# Length and population of a microbunch from emission between 6.7 and 13.4 nm

## Readings

An isolated electron microbunch emits forward radiation. A detector on the axis records the power $P$ in a narrow band about the wavelength $\lambda$, averaged over 10000 shots. The microbunch is then stretched to an rms length of 20 nm at unchanged electron number, and the averaged power $P_{\rm ref}$ is recorded in the same band. The data are the ratios $G=P/P_{\rm ref}$. They were made for this exercise and rounded as data are.

| Reading | $\lambda$ (nm) | $G$ |
|---|---|---|
| 1 | 6.7 | 610 |
| 2 | 8 | 1650 |
| 3 | 10 | 4200 |
| 4 | 13.4 | 8100 |

Each ratio has a relative standard error $r$ of 4 percent. The four errors are independent with mean zero.

**Wanted:** the rms length $s$ of the microbunch, its electron number $N$, and their errors.

## Forward model

Premises:

- Every electron emits the same forward field, apart from a delay $t_j$.
- The lengths $z_j=ct_j$ are independent draws from one Gaussian of rms width $s$. Length is thus defined through arrival time.
- $N$ is the same in every shot.
- The band is so narrow that one wave number $k=2\pi/\lambda$ serves for it.

The total field is the single-electron field times

$$A=\sum_{j=1}^{N}e^{ikz_j}.$$

With $P_1$ the power from one electron per shot, the mean power is $P=P_1\langle|A|^2\rangle$. Split the double sum:

$$\langle|A|^2\rangle=\sum_{j}1+\sum_{j\ne l}\langle e^{ikz_j}\rangle\langle e^{-ikz_l}\rangle .$$

The first sum has $N$ terms, the second $N(N-1)$. The Gaussian average is

$$\langle e^{ikz}\rangle=\int_{-\infty}^{\infty}\frac{e^{-z^2/2s^2}}{\sqrt{2\pi}\,s}\,e^{ikz}\,dz=e^{-k^2s^2/2}.$$

A shift of the bunch centre multiplies this average by a phase, which cancels in the product. Hence

$$P=P_1\left[N+N(N-1)w\right],\qquad w=e^{-4\pi^2s^2/\lambda^2}.$$

The first term is the incoherent power, the second the coherent power.

For the stretched bunch, take $w=0$, which is checked below. Then $P_{\rm ref}=P_1N$ and

$$G=1+(N-1)\,e^{-4\pi^2s^2/\lambda^2}.$$

The wavelength-dependent $P_1$ has cancelled.

## What one reading can tell

Since $w\le1$, the model gives $G\le N$. Reading 4 therefore requires $N$ to be at least 8100, within the error of that reading.

One ratio fixes no pair $(s,N)$. For any chosen $s$, the value

$$N=1+(G-1)e^{4\pi^2s^2/\lambda^2}$$

reproduces it. A second wavelength changes the exponent but not $N$, and so separates the two parameters.

Which pair $(s,N)$ suits all four readings at once? Each curve shows the $N$ that reproduces one reading as the chosen $s$ varies, with $\lambda$ and $G$ held at that reading's values. The curves rise more steeply at shorter wavelengths and nearly meet at one point, close to the marked values $s$ = 1.99 nm and $N$ = 1.95 × 10⁴ from the fit derived below.

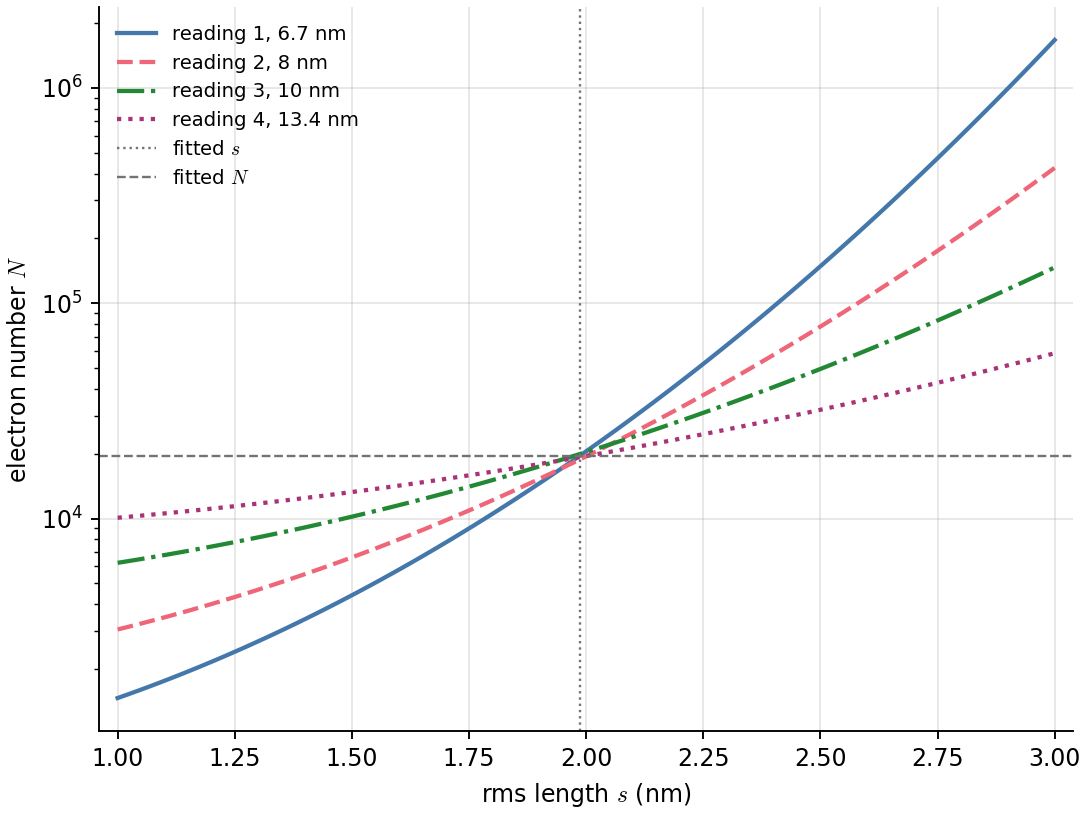

## Reduction to a straight line

Define

$$x=\frac1{\lambda^2},\quad y=\ln(G-1),\quad u=4\pi^2s^2,\quad a=\ln(N-1).$$

The model becomes

$$y=a-ux.$$

The slope carries the length and the intercept carries the electron number. The 1 must be subtracted from $G$ before the logarithm is taken, because the incoherent term doesn't follow the exponential.

Minimise $\sum_i(y_i-a+ux_i)^2$. With $\bar x$ and $\bar y$ the means over the four readings and $S=\sum_i(x_i-\bar x)^2$, the two stationarity conditions give

$$u=-\sum_i c_iy_i,\qquad c_i=\frac{x_i-\bar x}{S},$$

$$a=\bar y+u\bar x=\sum_i d_iy_i,\qquad d_i=\frac14-c_i\bar x .$$

The coefficients obey $\sum_ic_i=0$ and $\sum_id_i=1$.

| Reading | $x$ (nm$^{-2}$) | $y$ | $y-a+ux$ | fitted $G$ |
|---|---|---|---|---|
| 1 | 0.02228 | 6.412 | 0.011 | 603 |
| 2 | 0.01562 | 7.408 | -0.030 | 1700 |
| 3 | 0.01000 | 8.343 | 0.027 | 4090 |
| 4 | 0.005569 | 8.999 | -0.008 | 8160 |

The fit gives $u$ = 156 nm² and $a$ = 9.876. Inverting the definitions,

$$s=\frac{\sqrt u}{2\pi},\qquad N=1+e^a,$$

so $s$ = 1.99 nm and $N$ = 1.95 × 10⁴.

**Check of the reference.** The neglected coherent term, relative to the incoherent one, is $(N-1)\exp(-4\pi^2s_{\rm ref}^2/\lambda^2)$. It grows with $\lambda$. At the longest wavelength used it is 1.2 × 10⁻³⁴, if the stretched bunch is Gaussian too. Setting $w=0$ there is thus consistent with the inferred $N$.

## How random errors carry through

All errors are carried to first order. A change $\delta G_i$ changes $y_i$ by $\delta G_i/(G_i-1)$, so

$$\sigma_i=\frac{rG_i}{G_i-1}.$$

The estimates are linear in the $y_i$, and the errors are independent. Therefore

$$\sigma_u^2=\sum_ic_i^2\sigma_i^2,\qquad \sigma_a^2=\sum_id_i^2\sigma_i^2,$$

$$\mathrm{cov}(u,a)=-\sum_ic_id_i\sigma_i^2 .$$

From $\delta u=8\pi^2s\,\delta s$ and $\delta N=(N-1)\,\delta a$,

$$\sigma_s=\frac{\sigma_u}{8\pi^2s},\qquad \sigma_N=(N-1)\sigma_a .$$

**Result:**

- $s$ = 1.99 nm, standard error 0.020 nm.
- $N$ = 1.95 × 10⁴, standard error 920.

Both $\delta s/\delta u$ and $\delta N/\delta a$ are positive, so $s$ and $N$ have the correlation coefficient of $u$ and $a$:

$$\rho=\frac{\mathrm{cov}(u,a)}{\sigma_u\sigma_a}.$$

Its value is 0.91. An estimate that errs towards a longer bunch tends to err towards more electrons as well: the larger population offsets the stronger loss of coherence.

## Error of the enhancement at 6.7 nm

The fitted line predicts $y(x)=a-ux$. Its variance needs the covariance:

$$\sigma_y^2(x)=\sigma_a^2-2x\,\mathrm{cov}(u,a)+x^2\sigma_u^2=\sum_i\left[\frac14+c_i(x-\bar x)\right]^2\sigma_i^2 .$$

At 6.7 nm, $\sigma_y$ is the relative error of $G-1$:

| Treatment | Relative error of $G-1$ (percent) |
|---|---|
| with covariance | 3.5 |
| covariance dropped | 8.5 |

Dropping the covariance overstates the error. With it, the fitted enhancement is better determined than the single reading at this wavelength, since the other three readings contribute.

The coherence factor alone is less well determined. From $w=e^{-ux}$ follows $\sigma_w/w=x\sigma_u$. At 6.7 nm this gives $w$ = 0.0310, with a relative error of 7.1 percent.

## Does the line fit?

Let $\epsilon_i$ be the errors of the $y_i$. The residuals of a least-squares line are $e=(1-H)\epsilon$, where $H$ projects onto the straight lines. Since $1-H$ is symmetric and equals its own square,

$$\sum_ie_i^2=\epsilon^{\rm T}(1-H)\epsilon .$$

Independence removes the off-diagonal terms from the mean:

$$\Big\langle\sum_ie_i^2\Big\rangle=\sum_i(1-h_i)\sigma_i^2,\qquad h_i=\frac14+\frac{(x_i-\bar x)^2}{S}.$$

The observed sum divided by this mean is 0.57. It lies below 1, so the scatter about the line doesn't exceed the mean scatter that the stated errors imply.

## Errors common to all readings

**Ratio scale.** Let every $G_i$ be too high by the same small fraction $\eta$. Then $\delta y_i=\eta G_i/(G_i-1)=\eta+\eta/(G_i-1)$. Because $\sum_ic_i=0$ and $\sum_id_i=1$,

$$\delta u=-\eta\sum_i\frac{c_i}{G_i-1},\qquad \delta a=\eta\left[1+\sum_i\frac{d_i}{G_i-1}\right].$$

For an assumed $\eta$ of 5 percent:

- $s$ shifts by −2.9 × 10⁻⁵ nm, less than a hundredth of its random error.
- $N-1$ shifts by 5.0 percent.

A common scale error thus enters the electron number and nearly cancels from the length.

**Wavelength scale.** Let every true wavelength be $(1+\varepsilon)$ times the stated one. All $x_i$ are then divided by $(1+\varepsilon)^2$. The same $y_i$ give a slope multiplied by $(1+\varepsilon)^2$ and an unchanged intercept. Hence

$$s\to(1+\varepsilon)s,\qquad N\to N .$$

For an assumed $\varepsilon$ of 0.5 percent, $s$ shifts by 0.0099 nm. Averaging more shots leaves both common errors in place, since they don't vary from shot to shot.

## Noise from the electron positions

The model gives a mean power. In one shot the positions are one random draw, so $|A|^2$ fluctuates. Its second moment is

$$\langle|A|^4\rangle=\sum_{j,l,m,n}\langle e^{ik(z_j+z_l-z_m-z_n)}\rangle .$$

If an electron enters the exponent with net multiplicity $q$, it contributes the factor $e^{-q^2k^2s^2/2}=w^{q^2/2}$. Sorting the terms by coincident indices:

| Coincidence | Number of terms | Mean |
|---|---|---|
| none | $N(N-1)(N-2)(N-3)$ | $w^2$ |
| $j=l$ or $m=n$, no other | $2N(N-1)(N-2)$ | $w^3$ |
| one of $j,l$ equals one of $m,n$, no other | $4N(N-1)(N-2)$ | $w$ |
| $j=l$ and $m=n$, different electrons | $N(N-1)$ | $w^4$ |
| two pairs of opposite sign | $2N(N-1)$ | $1$ |
| three equal | $4N(N-1)$ | $w$ |
| all equal | $N$ | $1$ |

The relative variance in one shot is

$$v=\frac{\langle|A|^4\rangle}{\langle|A|^2\rangle^2}-1 .$$

For fixed $w>0$ and growing $N$,

$$Nv\to\frac{2(1-w)^2}{w}.$$

For the stretched bunch, $w=0$ gives $v_{\rm ref}=1-1/N$.

At 6.7 nm the inferred parameters give single-shot relative rms fluctuations of 5.6 percent for the microbunch and 100 percent for the stretched bunch. The reference is the noisier reading.

Averages over $M$ independent shots reduce each variance by $M$. To first order, the relative error of the ratio from this source is

$$\sigma_{\rm pos}=\sqrt{\frac{v+v_{\rm ref}}{M}} .$$

It is 1.0 percent here, below the stated error of the reading.

## Problems

**1. Incoherent limit.** At which rms length would the coherent and incoherent powers at 6.7 nm be equal?

*Solution.* Equality requires $(N-1)w=1$, or $4\pi^2s_\times^2/\lambda^2=a$. Thus

$$s_\times=\frac{\lambda\sqrt a}{2\pi},\qquad \sigma_\times=\frac{s_\times\sigma_a}{2a}.$$

The length is 3.35 nm, with standard error 0.0080 nm. The inferred bunch is shorter, so its coherent power exceeds its incoherent power.

**2. Doubling the coherent power.** To what length must the bunch be compressed, at fixed $N$, to double $G-1$ at 6.7 nm?

*Solution.* The factor $w$ must double:

$$s'^2=s^2-\frac{\lambda^2\ln2}{4\pi^2}.$$

This gives 1.78 nm, a shortening by 11 percent.

**3. Two wavelengths.** Infer $s$ from readings 1 and 4 alone.

*Solution.* Subtracting the two line equations,

$$s^2=\frac{\ln[(G_4-1)/(G_1-1)]}{4\pi^2(x_1-x_4)},\qquad
\sigma_s=\frac{\sqrt{\sigma_1^2+\sigma_4^2}}{8\pi^2s(x_1-x_4)} .$$

The result is 1.98 nm, with standard error 0.022 nm. This error is larger than that of the four-reading fit.

**4. Known population.** Suppose $N$ were known without error. What would be the error of $s$ from all four readings?

*Solution.* With $a$ fixed, least squares gives

$$u=\frac{\sum_ix_i(a-y_i)}{\sum_ix_i^2},\qquad
\sigma_u=\frac{\sqrt{\sum_ix_i^2\sigma_i^2}}{\sum_ix_i^2}.$$

Taking the inferred $s$ in $\sigma_s=\sigma_u/(8\pi^2s)$, the error is 0.0086 nm, or 0.42 times that of the fit with unknown $N$. Knowledge of $N$ removes the trade between population and length.